# The Glaser bell-shaped lens: focal length and axial aberrations

This guide derives three properties of a magnetic lens that demagnifies an electron source in a lithography column: its focal length $f$, its chromatic coefficient $C_c$ and its spherical coefficient $C_s$. At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Premises and conventions

The lens field is static and rotationally symmetric about the $z$ axis. On the axis it is

$$B(z)=\frac{B_0}{1+z^2/a^2},$$

so $a$ is the half-width at half-maximum. There is no electric field in the lens, no current flows in the region crossed by the beam, and the electrons do not interact.

An electron has charge $-e$ and rest mass $m$, and has been accelerated from rest through a voltage $V$. Its momentum has the constant magnitude

$$p=\sqrt{2meV^*},\qquad V^*=V\left(1+\frac{eV}{2mc^2}\right).$$

Strong demagnification is taken as the limit of an infinitely distant object. Rays therefore enter from $z=-\infty$ parallel to the axis. The plane $z=z_F$ is where the paraxial ray first crosses the axis, and $\alpha>0$ is the magnitude of its slope there. Three definitions follow.

- The focal length $f$ is the entry height divided by $\alpha$. It uses the slope at the crossing itself, where some field may remain.
- A voltage change shifts the ray in the plane $z_F$ by $C_c\,\alpha\,\Delta V^*/V^*$, to first order in $\Delta V^*$.
- The third-order terms shift the ray in the plane $z_F$ by $-C_s\alpha^3$.

Two abbreviations are used throughout:

$$k^2=\frac{1}{8}\,\frac{eB_0^2a^2}{mV^*},\qquad w=\sqrt{1+k^2},\qquad k>0.$$

Primes denote $d/dz$.

## 2. From three dimensions to one

The field is free of curl and divergence, so near the axis $B_z=B-r^2B''/4+\dots$. The flux through a disc of radius $r$ equals $2\pi rA_\varphi$. Integrating $B_z$ over the disc gives

$$A_\varphi=\frac{rB}{2}-\frac{r^3B''}{16}+\dots$$

Maupertuis' principle makes $\int(p\,ds-e\mathbf A\cdot d\mathbf r)$ stationary. Divided by $p$, its integrand per unit $z$ is

$$M=\sqrt{1+r'^2+r^2\varphi'^2}-q\,r\varphi',\qquad q=\frac{eA_\varphi}{p}=\beta r-\frac{\beta''r^3}{8}+\dots,$$

with $\beta=eB/(2p)$, and hence $\beta^2=\frac{1}{8}\,eB^2/(mV^*)$.

**Predict:** $M$ does not contain $\varphi$. Which quantity is conserved, and what is its value for a ray that enters parallel to the axis?

The conserved quantity is $\partial M/\partial\varphi'$. At entry $\varphi'=0$ and the field vanishes, so its value is zero. With $v=r\varphi'$ and $P=1+r'^2$, this condition reads

$$\frac{v}{\sqrt{P+v^2}}=q\quad\Rightarrow\quad v=q\sqrt{\frac{P}{1-q^2}}.$$

Because the conserved quantity is zero, Routh's function for the radial motion is $M$ with this $v$ inserted:

$$R=\sqrt{\frac{P}{1-q^2}}\,(1-q^2)=\sqrt{(1+r'^2)(1-q^2)}.$$

The radial motion now stands alone. It takes place in a meridional plane that rotates with the electron, and $r$ changes sign when the ray crosses the axis.

Expanding to fourth order gives $R=1+R_2+R_4$ with

$$R_2=\tfrac12 r'^2-\tfrac12\beta^2r^2,$$

$$R_4=-\tfrac18\left[r'^4+2\beta^2r^2r'^2+(\beta^4-\beta\beta'')r^4\right].$$

The term with $\beta''$ comes from the cross term in $-q^2/2$.

## 3. The paraxial ray and the focal length

The Euler–Lagrange equation of $R_2$ is $r''+\beta^2r=0$. Introduce an angle $\theta$ by

$$z=-a\cot\theta,\qquad 0<\theta<\pi,\qquad dz=\frac{a\,d\theta}{\sin^2\theta}.$$

Then $1+z^2/a^2=1/\sin^2\theta$, and so $\beta=(k/a)\sin^2\theta$.

**Predict:** set $r=u(\theta)/\sin\theta$. What equation does $u$ obey?

The first derivative is

$$r'=\frac{\sin^2\theta}{a}\frac{d}{d\theta}\frac{u}{\sin\theta}=\frac1a\left(\frac{du}{d\theta}\sin\theta-u\cos\theta\right).$$

In the second derivative the terms with $(du/d\theta)\cos\theta$ cancel:

$$r''=\frac{\sin^3\theta}{a^2}\left(\frac{d^2u}{d\theta^2}+u\right).$$

Since $\beta^2r=(k^2/a^2)\,u\sin^3\theta$, the ray equation becomes that of a harmonic oscillator,

$$\frac{d^2u}{d\theta^2}+w^2u=0.$$

A ray of unit entry height needs $u/\sin\theta\to1$ as $\theta\to0$, which selects

$$r=\frac{\sin w\theta}{w\sin\theta}.$$

Its first zero is at $\theta_F=\pi/w$, which lies below $\pi$ because $w>1$. The slope there is

$$r'(z_F)=\frac{1}{aw}\,(w\cos\pi\,\sin\theta_F)=-\frac{\sin(\pi/w)}{a}.$$

Unit height divided by the magnitude of this slope gives

$$\boxed{f=\frac{a}{\sin(\pi/w)}},\qquad z_F=-a\cot\frac{\pi}{w}.$$

For the aberrations, scale the ray to unit slope at the focus:

$$h=\frac{f\sin w\theta}{w\sin\theta},\qquad h(-\infty)=f,\quad h(z_F)=0,\quad h'(z_F)=-1.$$

The paraxial ray with slope magnitude $\alpha$ is then $\alpha h$.

## 4. One identity for both aberrations

Let a small disturbance change the ray to $\alpha h+r_1$, where

$$r_1''+\beta^2r_1=g(z).$$

The entry conditions are unchanged, so $r_1$ and $r_1'$ vanish at $z=-\infty$.

**Predict:** how can $r_1(z_F)$ be found without solving for $r_1(z)$?

Multiply by $h$ and subtract $r_1(h''+\beta^2h)=0$. The left side becomes a total derivative, $(hr_1'-h'r_1)'=hg$. The bracket vanishes at $-\infty$. At the focus it equals $r_1(z_F)$, because $h=0$ and $h'=-1$ there. Hence

$$r_1(z_F)=\int_{-\infty}^{z_F}h\,g\,dz.$$

## 5. The chromatic coefficient

Since $\beta^2\propto1/V^*$, a change $\Delta V^*$ turns $\beta^2$ into $\beta^2(1-\Delta V^*/V^*)$ to first order. The source is therefore $g=\beta^2\alpha h\,\Delta V^*/V^*$, and the identity yields

$$C_c=\int_{-\infty}^{z_F}\beta^2h^2\,dz.$$

**Predict:** what happens to the powers of $\sin\theta$ in this integral?

They cancel: $\beta^2$ supplies $\sin^4\theta$, while $h^2$ and $dz$ each supply $1/\sin^2\theta$. What remains is

$$C_c=\frac{k^2f^2}{aw^2}\int_0^{\pi/w}\sin^2w\theta\,d\theta=\frac{k^2f^2}{aw^2}\,\frac{\pi}{2w}.$$

Inserting $f$ gives

$$\boxed{C_c=\frac{\pi a k^2}{2w^3\sin^2(\pi/w)}}.$$

To use the accelerating voltage itself, differentiate $V^*$: $\Delta V^*=(1+eV/mc^2)\,\Delta V$.

## 6. The spherical coefficient as an integral

With $R_4$ included, the Euler–Lagrange equation has the source

$$g=\frac{\partial R_4}{\partial r}-\frac{d}{dz}\frac{\partial R_4}{\partial r'},$$

evaluated to third order on $r=\alpha h$. In $\int hg\,dz$, integrate the second term by parts. The boundary term contains $h\,\partial R_4/\partial r'$. It vanishes at the focus because $h=0$, and at $-\infty$ because each term of $\partial R_4/\partial r'$ contains $r'$. Thus

$$r_1(z_F)=\int_{-\infty}^{z_F}\left(h\frac{\partial R_4}{\partial r}+h'\frac{\partial R_4}{\partial r'}\right)dz.$$

**Predict:** $R_4$ is homogeneous of degree four in $r$ and $r'$. What does the integrand become?

By Euler's theorem for homogeneous functions it is $4\alpha^3R_4(h,h')$. Comparison with $r_1=-C_s\alpha^3$ gives

$$C_s=\frac12\int_{-\infty}^{z_F}\left[h'^4+2\beta^2h^2h'^2+(\beta^4-\beta\beta'')h^4\right]dz.$$

## 7. Evaluating the integral

Write $S=\sin\theta$, $C=\cos\theta$, $s=\sin w\theta$ and $c=\cos w\theta$. Differentiating the bell twice gives

$$\beta\beta''=\frac{2k^2}{a^4}S^6(3-4S^2).$$

Also $h'=(f/aw)(wcS-sC)$. The first three terms of the integrand form a square, so that

$$C_s=\frac{a}{2w^4\sin^4(\pi/w)}\,J,\qquad J=\int_0^{\pi/w}\left[\frac{Q^2}{S^2}-2k^2(3-4S^2)s^4\right]d\theta,$$

$$Q=(wcS-sC)^2+k^2S^2s^2=w^2S^2+s^2\cos2\theta-2wscSC.$$

The last form uses $k^2=w^2-1$. Squaring and dividing by $S^2$ gives

$$\begin{aligned}\frac{Q^2}{S^2}={}&w^4S^2+4w^2s^2c^2C^2+2w^2s^2\cos2\theta-4w^3scSC\\&+\frac{s^4\cos^22\theta}{S^2}-4ws^3c\,\cos2\theta\cot\theta.\end{aligned}$$

**Predict:** the last two terms contain inverse powers of $S$. How can these be removed?

Notice that $4ws^3c=d(s^4)/d\theta$. Integrate the last term by parts. The boundary term $s^4\cos2\theta\cot\theta$ vanishes at both ends, so the two terms together contribute $s^4$ times

$$\frac{\cos^22\theta}{S^2}+\frac{d}{d\theta}(\cos2\theta\cot\theta)=\left(\frac1{S^2}-4+4S^2\right)+\left(-\frac1{S^2}-2+4S^2\right)=-2(3-4S^2).$$

This has the same form as the $\beta\beta''$ term. Their coefficients add to $-(1+k^2)=-w^2$. With $2(3-4S^2)=2+4\cos2\theta$,

$$\begin{aligned}\frac{J}{w^2}=\int_0^{\pi/w}\big[&w^2S^2+4s^2c^2C^2+2s^2\cos2\theta\\&-4wscSC-s^4(2+4\cos2\theta)\big]d\theta.\end{aligned}$$

Now replace products and powers by multiple angles, using $s^4=(3-4\cos2w\theta+\cos4w\theta)/8$. Terms in $\cos2w\theta$ or $\cos4w\theta$ alone integrate to zero over this interval. The rest of the integrand is

$$\frac{k^2}{2}-\left(\frac{w^2}{2}+\frac14\right)\cos2\theta+\cos2\theta\cos2w\theta-\frac34\cos2\theta\cos4w\theta-w\sin2\theta\sin2w\theta.$$

Let $\sigma=\sin(2\pi/w)$. The integrals from $0$ to $\pi/w$ are

| Integrand | Integral |
|---|---|
| $\cos2\theta$ | $\sigma/2$ |
| $\cos2\theta\cos2w\theta$ | $-\sigma/(2k^2)$ |
| $\cos2\theta\cos4w\theta$ | $-\sigma/[2(4k^2+3)]$ |
| $\sin2\theta\sin2w\theta$ | $-w\sigma/(2k^2)$ |

**Predict:** two entries contain the factor $1/k^2$. Does this factor survive in $J$?

Those entries enter as $-\sigma/(2k^2)+w^2\sigma/(2k^2)=\sigma/2$, so the factor $1/k^2$ cancels. Collecting all terms,

$$\frac{J}{w^2}=\frac{\pi k^2}{2w}+\sigma\left[\frac18-\frac{k^2}{4}+\frac{3}{8(4k^2+3)}\right].$$

Over a common denominator the bracket is

$$\frac{3-k^2-4k^4}{4(4k^2+3)}=\frac{w^2(3-4k^2)}{4(4k^2+3)}.$$

Multiplying $J$ by its prefactor gives

$$\boxed{C_s=\frac{a}{\sin^4(\pi/w)}\left[\frac{\pi k^2}{4w^3}-\frac{4k^2-3}{8(4k^2+3)}\sin\frac{2\pi}{w}\right]}.$$

## 8. The weak-lens limit

**Predict:** for $k^2\ll1$, does weakening the lens raise or lower its spherical coefficient?

To lowest order $\pi/w=\pi-\pi k^2/2$. Therefore $\sin(\pi/w)\to\pi k^2/2$ and $\sin(2\pi/w)\to-\pi k^2$. The focal length and chromatic coefficient become

$$f\to\frac{2a}{\pi k^2},\qquad C_c\to\frac{\pi ak^2}{2}\,\frac{4}{\pi^2k^4}=f.$$

In the bracket of $C_s$ both terms are of order $k^2$, and they partly cancel:

$$\frac{\pi k^2}{4}-\frac{\pi k^2}{8}=\frac{\pi k^2}{8}.$$

Consequently

$$C_s\to\frac{2a}{\pi^3k^6}=\frac{f^3}{4a^2}.$$

Weakening the lens at fixed $a$ raises $C_s$ as the cube of the focal length, while $C_c$ grows in proportion to $f$.

The excitation $k^2$ is varied at fixed $a$, and the full formulas for $f$, $C_c$ and $C_s$ are plotted in units of $a$ together with their weak-lens limits. Towards small $k^2$ the full curves merge with the limits, and $C_s$ rises far above the other two lengths. At the strong end all three full curves lie above their limits, and $C_s$ is the smallest of the three lengths.

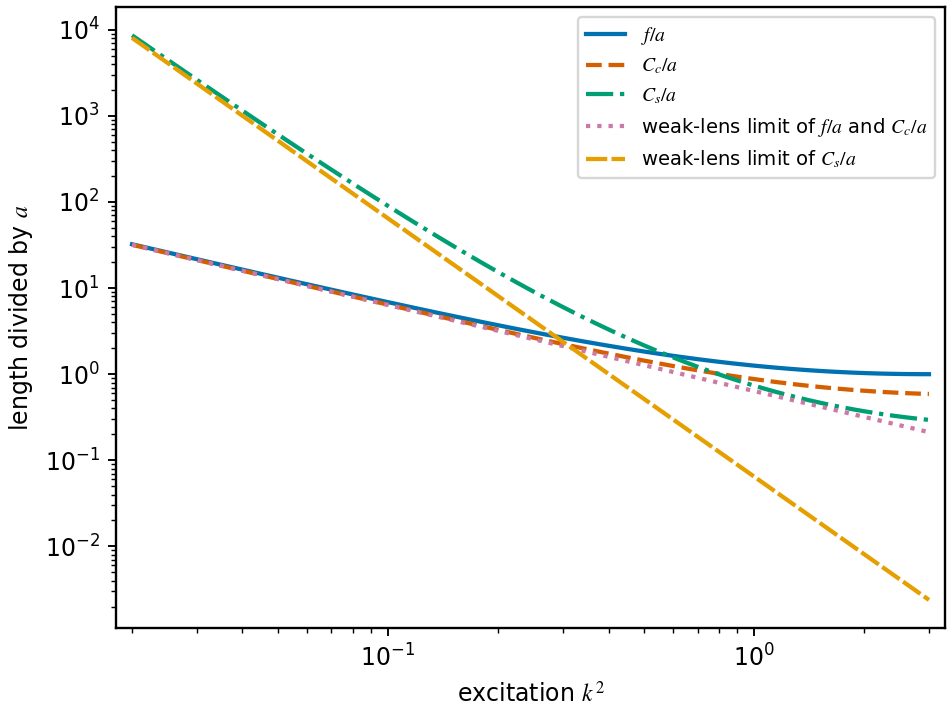

## 9. A weak condenser at 50 kV

Consider a model condenser with an assumed peak field $B_0=$ 0.02 T and an assumed half-width $a=$ 10 mm. The accelerating voltage is 50 kV.

First find the excitation. The corrected voltage is $V^*=$ 52.4 kV, which gives $k^2=$ 0.0168 and $w=$ 1.0083. Since $k^2$ is below 1/20, the weak-lens limits should serve as a check.

**Predict:** estimate $f$, $C_c$ and $C_s$ from those limits, then compare with the full formulas.

| Quantity | Full formula | Weak-lens limit |
|---|---|---|
| $f$ | 384 mm | $2a/(\pi k^2)=$ 380 mm |
| $C_c$ | 380 mm | $2a/(\pi k^2)=$ 380 mm |
| $C_s$ | 145 m | $f^3/(4a^2)=$ 142 m |

The last entry uses $f$ from the full formula. Each pair agrees within 5 per cent. The focus lies at $z_F=$ 384 mm from the lens centre.

Finally, take an assumed slope $\alpha=$ 0.001 and an assumed voltage change $\Delta V=$ 1 V. The entry height is $\alpha f=$ 0.384 mm. The relative change is $\Delta V^*/V^*=$ 2.09 × 10⁻⁵, so the chromatic displacement in the focal plane is

$$C_c\,\alpha\,\frac{\Delta V^*}{V^*}=\ $$ 7.95 nm.

The spherical displacement has magnitude $C_s\alpha^3=$ 145 nm and points opposite to the chromatic one. For this model lens and these assumed beam values, the spherical displacement is the larger of the two.